\section*{Natural-convection limiting current at a vertical cathode}

\subsection*{Setting and premises}

A metal is deposited on a plane vertical cathode of height $H$ from a solution of one of its salts. Deposition depletes the solution at the wall. The depleted solution is lighter than the bulk and rises, and this flow supplies the wall with salt. Wanted: the limiting current density, averaged over the height.

Conventions: $x$ runs upward along the cathode from its lower edge, and $y$ runs from the cathode into the solution. The velocity is $\mathbf v=(u,v)$. Gravity, of magnitude $g$, points along $-x$. $F$ is the Faraday constant, $R$ the gas constant, $T$ the temperature and $\phi$ the electric potential. The cathodic current density $i$ is counted positive. Concentrations are amounts per volume. Subscripts $b$ and $w$ mark bulk and wall values, and a bar marks the mean over $0<x<H$.

\begin{itemize}
\item[P1.] \emph{Electrolyte.} One fully dissociated salt with charge numbers $+z$ and $-z$, and no supporting electrolyte. The solution is isothermal and ideally dilute. The ions have constant diffusion coefficients $D_+$ and $D_-$, and mobilities given by the Einstein relation.
\item[P2.] \emph{Electroneutrality.} $c_+=c_-=c$ up to the wall. The liquid therefore feels no electric body force.
\item[P3.] \emph{Electrode.} The whole current goes into $\mathrm{M}^{z+}+z\,e^-\to\mathrm{M}$, and the anion does not cross the wall. The wall is fixed, with $u=v=0$. The wall concentration $c_w$ is uniform, and $\Delta c=c_b-c_w>0$. The limiting current is the limit $c_w\to0$.
\item[P4.] \emph{Density.} The density is set by the concentration of the reacting ion, which by P2 is also that of the salt: $\rho=\rho_b[1+\beta(c-c_b)]$ with constant $\beta>0$. The variation of $\rho$ is kept in the weight and dropped elsewhere (Boussinesq approximation). The liquid is Newtonian, with constant kinematic viscosity $\nu$.
\item[P5.] \emph{Flow.} Steady, laminar and two-dimensional. The bulk is at rest and has uniform concentration $c_b$. Anode, vessel and free surface do not disturb the flow at the cathode, which starts at $x=0$.
\item[P6.] \emph{Thin layers.} The equations are kept to leading order in the ratio of layer thickness to height, and are applied in this form to the whole cathode.
\item[P7.] \emph{Similarity and large Schmidt number.} The self-similar solution is taken. Its flow is upward, $u\ge0$, with finite volume flux per unit width and with shear that vanishes far from the wall. As $\mathrm{Sc}\to\infty$, the scaled profiles, their derivatives and the integral of the scaled concentration deficit are taken to converge, distances being measured in units of the thickness of the depleted layer.
\end{itemize}

The Grashof, Schmidt and Rayleigh numbers are
\begin{equation}\label{eq:groups}
\mathrm{Gr}=\frac{g\beta\,\Delta c\,H^3}{\nu^2},\qquad
\mathrm{Sc}=\frac{\nu}{D},\qquad
\mathrm{Ra}=\mathrm{Gr}\,\mathrm{Sc}=\frac{g\beta\,\Delta c\,H^3}{\nu D},
\end{equation}
where $D$ is the salt diffusion coefficient found in Step 1. With $x$ in place of $H$ they are written $\mathrm{Gr}_x$ and $\mathrm{Ra}_x$.

\subsection*{Step 1. One transport equation for the salt}

Put $\Phi=zF\phi/RT$. By P1 and P2 the Nernst--Planck fluxes are
\begin{equation}\label{eq:flux}
\mathbf N_\pm=-D_\pm\left(\nabla c\pm c\,\nabla\Phi\right)+c\,\mathbf v .
\end{equation}
In the steady state $\nabla\cdot\mathbf N_\pm=0$, and by P4 $\nabla\cdot\mathbf v=0$. Hence
\begin{equation}\label{eq:ions}
\mathbf v\cdot\nabla c=D_\pm\left[\nabla^2c\pm\nabla\cdot(c\,\nabla\Phi)\right].
\end{equation}
Multiply the cation equation by $D_-$ and the anion equation by $D_+$, and add. The terms in $\Phi$ cancel. Division by $D_++D_-$ leaves
\begin{equation}\label{eq:salt}
\mathbf v\cdot\nabla c=D\,\nabla^2c,\qquad D=\frac{2D_+D_-}{D_++D_-}.
\end{equation}
The salt is thus transported like a neutral solute with diffusion coefficient $D$.

\subsection*{Step 2. Current from the wall gradient}

At the wall $\mathbf v=0$ and the normal flux of the anion vanishes (P3). The lower sign in \eqref{eq:flux} then gives $c\,\partial_y\Phi=\partial_yc$. Insert this in the cation flux: migration adds a term equal to the diffusion term, and $N_{+,y}=-2D_+\,\partial_yc$. Each mole deposited takes up the charge $zF$, so
\begin{equation}\label{eq:current}
i=2zFD_+\,\partial_yc\big|_w=\frac{zFD}{1-t_+}\,\partial_yc\big|_w,\qquad
t_+=\frac{D_+}{D_++D_-}.
\end{equation}
The second form follows from $D=2D_+(1-t_+)$. Here $t_+$ is the transference number of the cation: by \eqref{eq:flux} it is the cation's share of the current in a uniform solution. Equation \eqref{eq:current} holds for every $c_w>0$ and does not contain $\Phi$, so it is carried over to the limit $c_w\to0$.

Define the local mass-transfer coefficient $k$ and the local and mean Sherwood numbers by
\begin{equation}\label{eq:defsh}
k(x)=\frac{D}{\Delta c}\,\partial_yc\big|_w,\qquad
\mathrm{Sh}_x=\frac{kx}{D},\qquad
\mathrm{Sh}=\frac{\bar kH}{D}.
\end{equation}
Then
\begin{equation}\label{eq:ibar}
\bar i=\frac{zFD\,\Delta c}{(1-t_+)H}\,\mathrm{Sh}.
\end{equation}
With this convention $\mathrm{Sh}$ describes the transport of the salt, and the factor $1/(1-t_+)$ stands outside it. It remains to find $\mathrm{Sh}$.

\subsection*{Step 3. Buoyancy}

Under P4 and P5 the Navier--Stokes equation reads
\begin{equation}\label{eq:ns}
(\mathbf v\cdot\nabla)\mathbf v=-\frac{\nabla p}{\rho_b}+\nu\nabla^2\mathbf v-\frac{\rho}{\rho_b}\,g\,\mathbf e_x ,
\end{equation}
with $p$ the pressure and $\mathbf e_x$ the upward unit vector. Remove the hydrostatic pressure of the bulk by writing $P=p+\rho_bgx$, which is constant in the bulk. Introduce the scaled deficit $\theta$ and the buoyant acceleration at the wall, $B$:
\begin{equation}\label{eq:theta}
\theta=\frac{c_b-c}{\Delta c},\qquad B=g\beta\,\Delta c .
\end{equation}
Since $\rho/\rho_b=1-\beta\,\Delta c\,\theta$,
\begin{equation}\label{eq:mom}
(\mathbf v\cdot\nabla)\mathbf v=-\frac{\nabla P}{\rho_b}+\nu\nabla^2\mathbf v+B\theta\,\mathbf e_x .
\end{equation}
The deficit is $1$ at the wall and $0$ in the bulk. The force $B\theta$ acts upward and is confined to the depleted layer.

\subsection*{Step 4. Scales and boundary-layer equations}

Let $\delta_c$ be the thickness of the depleted layer and $U$ the upward speed in it. In \eqref{eq:salt}, convection along the wall balances diffusion across the layer. In \eqref{eq:mom}, try a balance of buoyancy and viscous force:
\begin{equation}\label{eq:balance}
\frac{U}{H}\sim\frac{D}{\delta_c^2},\qquad \frac{\nu U}{\delta_c^2}\sim B .
\end{equation}
Eliminating $U$ gives $\delta_c^4\sim\nu DH/B$, that is
\begin{equation}\label{eq:scales}
\frac{\delta_c}{H}\sim\mathrm{Ra}^{-1/4},\qquad U\sim\frac{D}{H}\,\mathrm{Ra}^{1/2}.
\end{equation}
The ratio of inertia to viscous force in this layer is $(U^2/H)/(\nu U/\delta_c^2)\sim1/\mathrm{Sc}$. The trial balance is therefore the consistent one at large $\mathrm{Sc}$.

Outside the depleted layer there is no buoyancy, and the liquid is dragged along by viscosity. The speed falls from $U$ to zero over a thickness $\delta_v$ set by the balance of inertia and viscous force, $U^2/H\sim\nu U/\delta_v^2$. Thus
\begin{equation}\label{eq:outer}
\delta_v\sim\mathrm{Sc}^{1/2}\,\delta_c,\qquad
\frac{\delta_v}{H}\sim\left(\frac{\mathrm{Sc}}{\mathrm{Gr}}\right)^{1/4}.
\end{equation}
Both layers are thin, as P6 requires, when $\mathrm{Gr}\gg\mathrm{Sc}\gg1$.

Now take a layer of thickness $d$, either $\delta_c$ or $\delta_v$, and let $A$ be the size of the leading terms in the $x$ component of \eqref{eq:mom}.
\begin{itemize}
\item The derivative $\partial_x^2$ is smaller than $\partial_y^2$ by the factor $(d/H)^2$.
\item Continuity gives $v\sim Ud/H$. The inertial and viscous terms in the $y$ component of \eqref{eq:mom} are therefore at most of order $Ad/H$.
\item The change of $P/\rho_b$ across the layer is then of order $Ad^2/H$. Its derivative along $x$ is of order $A(d/H)^2$.
\end{itemize}
By P6 the terms of relative order $(d/H)^2$ are dropped. What remains is
\begin{equation}\label{eq:cont}
\partial_xu+\partial_yv=0,
\end{equation}
\begin{equation}\label{eq:blmom}
u\,\partial_xu+v\,\partial_yu=\nu\,\partial_y^2u+B\theta,
\end{equation}
\begin{equation}\label{eq:blconc}
u\,\partial_x\theta+v\,\partial_y\theta=D\,\partial_y^2\theta .
\end{equation}
The boundary conditions are $u=v=0$ and $\theta=1$ at $y=0$, and $u\to0$, $\theta\to0$ as $y\to\infty$.

\subsection*{Step 5. Similarity reduction}

Equations \eqref{eq:cont}--\eqref{eq:blconc} and their conditions do not contain $H$. The scales at height $x$ are therefore those of \eqref{eq:scales} with $x$ in place of $H$. Satisfy \eqref{eq:cont} by a stream function, $u=\partial_y\psi$ and $v=-\partial_x\psi$, and set
\begin{equation}\label{eq:sim}
\delta(x)=\left(\frac{4\nu Dx}{B}\right)^{1/4},\qquad
\eta=\frac{y}{\delta},\qquad
\psi=\frac{4Dx}{\delta}\,f(\eta),\qquad
\theta=\theta(\eta).
\end{equation}
The factors $4$ are a convention that makes the coefficients below whole numbers. Primes denote $d/d\eta$.

Because $\delta\propto x^{1/4}$, we have $\partial_x\eta=-\eta/4x$, and the prefactor of $f$ grows as $x^{3/4}$. Differentiation gives
\begin{equation}\label{eq:uv}
u=U_xf',\qquad v=\frac{D}{\delta}\left(\eta f'-3f\right),\qquad
U_x=\frac{4Dx}{\delta^2}=2\left(\frac{Bx}{\mathrm{Sc}}\right)^{1/2}.
\end{equation}

\emph{Concentration equation.} The three terms of \eqref{eq:blconc} are
\begin{equation}\label{eq:cterms}
u\,\partial_x\theta=-\frac{D}{\delta^2}\,\eta f'\theta',\qquad
v\,\partial_y\theta=\frac{D}{\delta^2}\left(\eta f'-3f\right)\theta',\qquad
D\,\partial_y^2\theta=\frac{D}{\delta^2}\,\theta''.
\end{equation}
The terms in $\eta f'\theta'$ cancel, and
\begin{equation}\label{eq:odec}
\theta''+3f\theta'=0 .
\end{equation}

\emph{Momentum equation.} Use $U_x\propto x^{1/2}$ and $D/\delta^2=U_x/4x$. The inertial terms of \eqref{eq:blmom} are
\begin{equation}\label{eq:mterms}
u\,\partial_xu=\frac{U_x^2}{4x}\left(2f'^2-\eta f'f''\right),\qquad
v\,\partial_yu=\frac{U_x^2}{4x}\left(\eta f'-3f\right)f''.
\end{equation}
By \eqref{eq:uv}, $U_x^2/4x=B/\mathrm{Sc}$. The viscous term is $\nu U_xf'''/\delta^2$, which equals $Bf'''$ by \eqref{eq:sim}. Division by $B$ gives
\begin{equation}\label{eq:odem}
f'''+\theta=\frac{1}{\mathrm{Sc}}\left(2f'^2-3ff''\right).
\end{equation}
The boundary conditions become
\begin{equation}\label{eq:bc}
f(0)=f'(0)=0,\qquad\theta(0)=1,\qquad f'(\infty)=0,\qquad\theta(\infty)=0 .
\end{equation}
The height $x$ has dropped out, and $\mathrm{Sc}$ is the one parameter left.

\subsection*{Step 6. The limit of large Schmidt number}

At fixed $\eta$ the right side of \eqref{eq:odem} vanishes as $\mathrm{Sc}\to\infty$. The condition $f'(\infty)=0$ cannot be carried into this limit: by \eqref{eq:outer} the speed decays at $\eta\sim\mathrm{Sc}^{1/2}$, which recedes to infinity. The condition that replaces it follows from a momentum balance.

At finite $\mathrm{Sc}$, integrate \eqref{eq:odem} from $\eta$ to infinity. By P7 and \eqref{eq:bc}, $f$ stays bounded while $f'$ and $f''$ vanish at the upper end. Integration by parts gives
\begin{equation}\label{eq:parts}
\int_\eta^\infty\left(2f'^2-3ff''\right)ds=5\int_\eta^\infty f'^2\,ds+3f(\eta)f'(\eta).
\end{equation}
Hence
\begin{equation}\label{eq:shear}
f''(\eta)=\int_\eta^\infty\theta\,ds-\frac{1}{\mathrm{Sc}}\left[5\int_\eta^\infty f'^2\,ds+3f(\eta)f'(\eta)\right].
\end{equation}
The flow is upward, so $f'\ge0$ and $f\ge0$, and the bracket is not negative. For every $\mathrm{Sc}$, therefore,
\begin{equation}\label{eq:ineq}
f''(\eta)\le\int_\eta^\infty\theta\,ds ,
\end{equation}
and by P7 the limiting profiles obey the same inequality.

In the limit $f'''=-\theta$ with $\theta$ integrable, so $f''$ tends to a constant at large $\eta$. By \eqref{eq:ineq} this constant is not positive. A negative constant would make $f'$ negative at large $\eta$, against P7. The constant is thus zero, and the limiting problem is
\begin{equation}\label{eq:limit}
\begin{gathered}
f'''+\theta=0,\qquad\theta''+3f\theta'=0,\\
f(0)=f'(0)=0,\qquad f''(\infty)=0,\qquad\theta(0)=1,\qquad\theta(\infty)=0 .
\end{gathered}
\end{equation}
The outer liquid exerts no shear on the depleted layer at this order, and the wall carries the whole buoyant force. Problem \eqref{eq:limit} contains no parameter. Its wall gradient
\begin{equation}\label{eq:defb}
b=-\theta'(0)
\end{equation}
is therefore a pure number.

\subsection*{Step 7. An integral equation for the profile}

Define
\begin{equation}\label{eq:Gw}
G(\eta)=\int_0^\eta f\,ds,\qquad w(\eta)=e^{-3G(\eta)} .
\end{equation}
The second equation of \eqref{eq:limit} is linear and of first order in $\theta'$, with solution $\theta'=-bw$. The function $f$ does not decrease, and it cannot vanish identically because $f'''(0)=-1$. So $w$ decays at least exponentially, and the integrals below converge. The two conditions on $\theta$ give
\begin{equation}\label{eq:bint}
\theta(\eta)=b\int_\eta^\infty w\,ds,\qquad\frac1b=\int_0^\infty w\,ds .
\end{equation}
Integrate $f'''=-\theta$ inward from infinity, where $f''=0$, and exchange the order of integration:
\begin{equation}\label{eq:fpp}
f''(t)=\int_t^\infty\theta\,ds=b\int_t^\infty(s-t)\,w(s)\,ds .
\end{equation}
Next, $G'''=f''$, and $G$, $G'$ and $G''$ vanish at the wall. Three integrations from the wall give
\begin{equation}\label{eq:triple}
G(\eta)=\frac12\int_0^\eta(\eta-t)^2f''(t)\,dt .
\end{equation}
Insert \eqref{eq:fpp} and exchange the order again. At fixed $s$ the variable $t$ runs from $0$ to the smaller of $\eta$ and $s$, which defines the kernel
\begin{equation}\label{eq:kernel}
K(\eta,s)=\frac12\int_0^{\min(\eta,s)}(\eta-t)^2(s-t)\,dt=
\begin{cases}
\dfrac{s\eta^3}{6}-\dfrac{\eta^4}{24}, & \eta\le s,\\[2ex]
\dfrac{\eta^2s^2}{4}-\dfrac{\eta s^3}{6}+\dfrac{s^4}{24}, & \eta\ge s .
\end{cases}
\end{equation}
With $b$ from \eqref{eq:bint},
\begin{equation}\label{eq:inteq}
G(\eta)=\frac{\displaystyle\int_0^\infty K(\eta,s)\,e^{-3G(s)}\,ds}{\displaystyle\int_0^\infty e^{-3G(s)}\,ds}.
\end{equation}
This single equation contains both differential equations and all five boundary conditions of \eqref{eq:limit}.

By \eqref{eq:fpp}, $f''>0$. The speed therefore rises monotonically across the depleted layer, to the edge value $u_e=U_xf'(\infty)$. Integration of \eqref{eq:fpp} over all $t$ gives
\begin{equation}\label{eq:edge}
f'(\infty)=\frac b2\int_0^\infty s^2w(s)\,ds .
\end{equation}

\subsection*{Step 8. The value of the wall gradient}

Use the trapezoidal rule with step $h$. For a decaying integrand $q(s)$ the Euler--Maclaurin formula gives
\begin{equation}\label{eq:em}
h\Big[\tfrac12q(0)+\sum_{j\ge1}q(jh)\Big]=\int_0^\infty q\,ds-\frac{h^2}{12}\,q'(0)+O(h^4).
\end{equation}
The two branches of $K$ differ by $(\eta-s)^4/24$, so $K$ has three continuous derivatives and a bounded fourth, and \eqref{eq:em} applies. The $h^2$ term vanishes for each integral needed: $w'(0)=-3f(0)=0$, and both $Kw$ and $s^2w$ start as $s^2$. The quadrature error is thus of order $h^4$.

Take nodes $\eta_j=jh$ with $j=1,\dots,N$, and cut the range at $Nh=5$. The wall node has $w=1$ and $K=0$. It adds $\tfrac12$ to the denominator of \eqref{eq:inteq} and nothing to the numerator. Solve the discrete equations by the damped iteration
\begin{equation}\label{eq:iter}
\begin{gathered}
w_j^{(n)}=\exp\big(-3G_j^{(n)}\big),\qquad Z^{(n)}=\frac12+\sum_{j=1}^Nw_j^{(n)},\qquad b^{(n)}=\frac{1}{hZ^{(n)}},\\
G_l^{(n+1)}=\frac14\,G_l^{(n)}+\frac{3}{4Z^{(n)}}\sum_{j=1}^NK(\eta_l,\eta_j)\,w_j^{(n)} .
\end{gathered}
\end{equation}
The weights $\tfrac14$ and $\tfrac34$ add to one, so a fixed point solves the discrete form of \eqref{eq:inteq}. Start from $G_l^{(0)}=K(\eta_l,1)$, which belongs to a deficit that drops from $1$ to $0$ in a step at $\eta=1$.

\begin{center}
\begin{tabular}{ccc}
$n$ & $b^{(n)}$ for $h=1/2$ & $b^{(n)}$ for $h=1/4$\\
\hline
0 & $0.75969$ & $0.75954$\\
1 & $0.70640$ & $0.70633$\\
2 & $0.71338$ & $0.71333$\\
4 & $0.71116$ & $0.71111$\\
7 & $0.71104$ & $0.71099$\\
8 & $0.71104$ & $0.71099$\\
\end{tabular}
\end{center}

On each grid the last two iterates agree to better than one part in ten thousand. The two grids agree to better than one part in a thousand. At the cut, $w=1.7 \times 10^{-7}$. The last iterate on the finer grid, with \eqref{eq:edge}, gives
\begin{equation}\label{eq:bvalue}
b=0.7110,\qquad f'(\infty)=0.511.
\end{equation}

\emph{Check by an integral identity.} Integrate $\theta''+3f\theta'=0$ over all $\eta$, the second term by parts. Then put $\theta=-f'''$ and integrate by parts again. The boundary terms $f\theta$ and $f'f''$ vanish at both ends, so
\begin{equation}\label{eq:ident}
b=3\int_0^\infty f'\theta\,d\eta=3\int_0^\infty f''^2\,d\eta .
\end{equation}
Insert \eqref{eq:fpp} twice and divide by $b$:
\begin{equation}\label{eq:check}
3b\int_0^\infty\!\!\int_0^\infty M(s,t)\,w(s)\,w(t)\,ds\,dt=1 .
\end{equation}
Here $M(s,t)=\int_0^{\min(s,t)}(s-\eta)(t-\eta)\,d\eta$ is symmetric and equals $s^2(3t-s)/6$ for $s\le t$. The iteration does not impose \eqref{eq:check}. On the finer grid the trapezoidal sum for its left side is $1.0000$.

\subsection*{Step 9. Sherwood number and limiting current}

By \eqref{eq:theta}, \eqref{eq:sim} and \eqref{eq:defb} the wall gradient is $\partial_yc|_w=b\,\Delta c/\delta$. Also $x/\delta=(\mathrm{Ra}_x/4)^{1/4}$. The definitions \eqref{eq:defsh} give
\begin{equation}\label{eq:local}
k(x)=\frac{bD}{\delta(x)},\qquad
\mathrm{Sh}_x=\frac{b}{\sqrt2}\,\mathrm{Ra}_x^{1/4}=0.503\,\mathrm{Ra}_x^{1/4}.
\end{equation}
The coefficient $k$ varies as $x^{-1/4}$, which is integrable at the lower edge:
\begin{equation}\label{eq:mean}
\bar k=\frac{k(H)}{H}\int_0^H\left(\frac xH\right)^{-1/4}dx=\frac43\,k(H).
\end{equation}
The mean Sherwood number is therefore
\begin{equation}\label{eq:result}
\boxed{\;\mathrm{Sh}=C\,(\mathrm{Gr}\,\mathrm{Sc})^{1/4},\qquad C=\frac{2\sqrt2}{3}\,b=0.670\;}
\end{equation}
Insert this in \eqref{eq:ibar}. Since $\mathrm{Gr}\propto\Delta c$, the mean current density is proportional to $\Delta c^{5/4}$. It rises as $c_w$ falls and approaches its upper bound as $c_w\to0$, where $\Delta c=c_b$. This bound is the mean limiting current density:
\begin{equation}\label{eq:ilim}
\boxed{\;\bar i_L=C\,\frac{zFc_b}{1-t_+}\left(\frac{g\beta c_bD^3}{\nu H}\right)^{1/4}\propto c_b^{5/4}\,H^{-1/4}\;}
\end{equation}
The range of validity is that of P1--P7: a dilute binary electrolyte with density linear in $c$, uniform wall concentration, and steady laminar flow in a quiescent bulk, at leading order for $\mathrm{Gr}\gg\mathrm{Sc}\gg1$.

\subsection*{Consequences}

\emph{Concentration.} One power of $c_b$ in \eqref{eq:ilim} is the concentration difference across the layer. The further quarter power comes from buoyancy, which thins the layer as $\delta\propto c_b^{-1/4}$. At fixed transport coefficients, doubling $c_b$ multiplies $\bar i_L$ by $2^{5/4}=2.38$.

\emph{Height.} Doubling $H$ multiplies $\bar i_L$ by $2^{-1/4}=0.841$. The total current on a cathode of width $W$ is $I_L=\bar i_LWH$, and it is multiplied by $2^{3/4}=1.68$.

\emph{Current distribution.} From \eqref{eq:current}, \eqref{eq:local} and \eqref{eq:mean},
\begin{equation}\label{eq:dist}
i_L(x)=\frac{2zFD_+\,b\,c_b}{\delta(x)}=\frac34\,\bar i_L\left(\frac xH\right)^{-1/4}.
\end{equation}
The shape of the distribution is independent of the properties of the solution. The top edge receives three quarters of the mean current density, and the local value equals the mean at $x=(3/4)^4H$. By Faraday's law and P3, the mass deposited per unit area has the same profile.

\emph{Lower edge.} By \eqref{eq:dist}, the strip below height $x$ carries the share $(x/H)^{3/4}$ of the current. The local form of the thin-layer condition, $\mathrm{Gr}_x\gg\mathrm{Sc}$, singles out the height $x_0=H(\mathrm{Sc}/\mathrm{Gr})^{1/3}$ at which $\mathrm{Gr}_x=\mathrm{Sc}$. The share of the calculated current from below $x_0$ is $(\mathrm{Sc}/\mathrm{Gr})^{1/4}$. It vanishes in the limit taken in P6.

\emph{Equivalent film.} Define $\delta_N$ as the thickness over which a linear profile with the wall gradient would reach $c_b$. Locally $\delta_N=D/k=\delta/b$. The film that reproduces the mean current has thickness $D/\bar k=H/\mathrm{Sh}$.

The scaled deficit $\theta$ and the scaled speed $f'$ are plotted against $\eta$ for $\mathrm{Sc}\to\infty$, from the last iterate on the finer grid. The linear profile of the local film follows $\theta$ near the wall and reaches zero at $\eta=1/b=1.41$, while the true deficit has a tail beyond that point. Across the same layer the speed rises monotonically from zero to its edge value $f'(\infty)=0.511$.

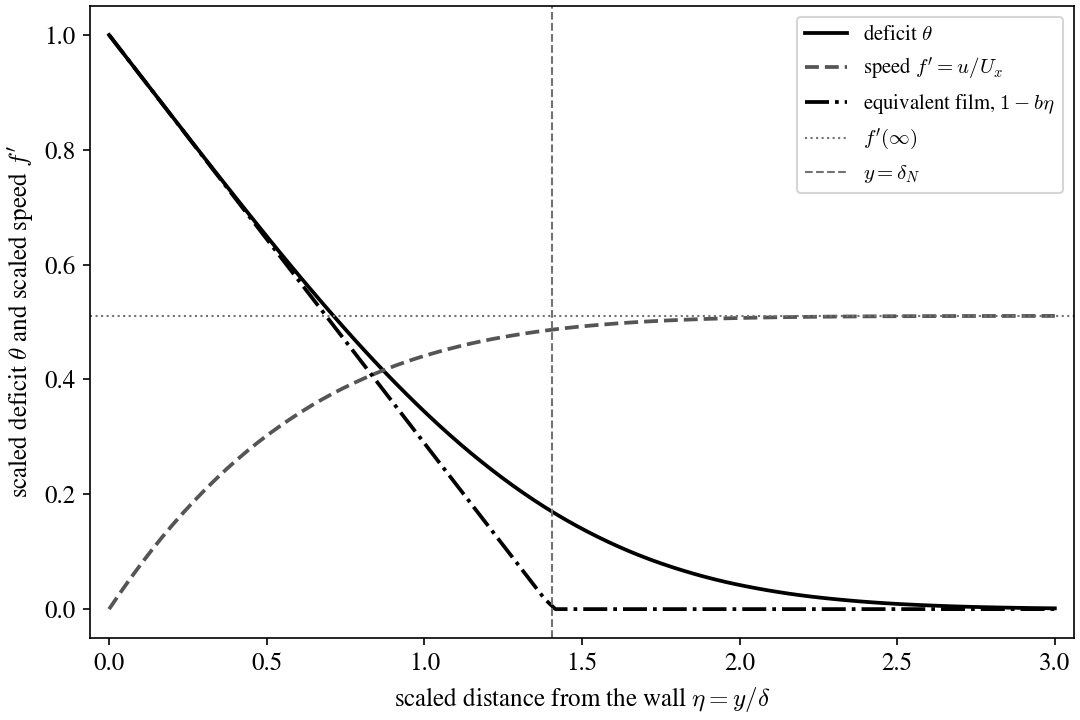

\subsection*{Numerical illustration: ZnSO$_4$ in a beaker}

The reaction is $\mathrm{Zn}^{2+}+2e^-\to\mathrm{Zn}$, so $z=2$. The bath has $c_b=100\ \mathrm{mol\,m^{-3}}$. The cathode is a vertical plate with one active face, of height $H=4\ \mathrm{cm}$ and width $W=2\ \mathrm{cm}$, and $g=9.81\ \mathrm{m\,s^{-2}}$.

The bath is represented by a model solution that obeys P1--P7 and has these assumed parameters:
\begin{itemize}
\item diffusion coefficients $D_+=7 \times 10^{-10}\ \mathrm{m^2\,s^{-1}}$ and $D_-=10^{-9}\ \mathrm{m^2\,s^{-1}}$;
\item kinematic viscosity $\nu=10^{-6}\ \mathrm{m^2\,s^{-1}}$;
\item density coefficient $\beta=1.5 \times 10^{-4}\ \mathrm{m^3\,mol^{-1}}$.
\end{itemize}
All results below are those of this model.

\emph{Salt properties.} Equations \eqref{eq:salt} and \eqref{eq:current} give $D=8.24 \times 10^{-10}\ \mathrm{m^2\,s^{-1}}$ and $t_+=0.412$, so $1/(1-t_+)=1.70$. At the limiting current the liquid at the wall is lighter than the bulk by the fraction $\beta c_b=0.015$.

\emph{Dimensionless groups.} From \eqref{eq:groups} with $\Delta c=c_b$,
\begin{equation}\label{eq:numgroups}
\mathrm{Sc}=1210,\qquad\mathrm{Gr}=9.42 \times 10^{6},\qquad\mathrm{Ra}=1.14 \times 10^{10}.
\end{equation}
Both $\mathrm{Sc}$ and $\mathrm{Gr}/\mathrm{Sc}$ exceed one thousand. The thickness ratios in \eqref{eq:scales} and \eqref{eq:outer} are $\mathrm{Ra}^{-1/4}=0.0031$ and $(\mathrm{Sc}/\mathrm{Gr})^{1/4}=0.11$.

\emph{Local values.} Equations \eqref{eq:sim}, \eqref{eq:uv}, \eqref{eq:bvalue} and \eqref{eq:dist} give the film thickness, the edge speed and the limiting current density along the plate:

\begin{center}
\begin{tabular}{cccc}
$x/H$ & $\delta_N$ (mm) & $u_e$ (mm/s) & $i_L$ (mA/cm$^2$)\\
\hline
$1/8$ & $0.145$ & $0.795$ & $18.7$\\
$1/4$ & $0.172$ & $1.12$ & $15.7$\\
$1/2$ & $0.205$ & $1.59$ & $13.2$\\
$1$ & $0.243$ & $2.25$ & $11.1$\\
\end{tabular}
\end{center}

\emph{Mean values.} Equation \eqref{eq:result} gives $\mathrm{Sh}=219$, and the equivalent film has thickness $H/\mathrm{Sh}=0.182\ \mathrm{mm}$. By \eqref{eq:ilim} the mean limiting current density and the total limiting current are
\begin{equation}\label{eq:numresult}
\bar i_L=14.8\ \mathrm{mA\,cm^{-2}},\qquad I_L=118\ \mathrm{mA}.
\end{equation}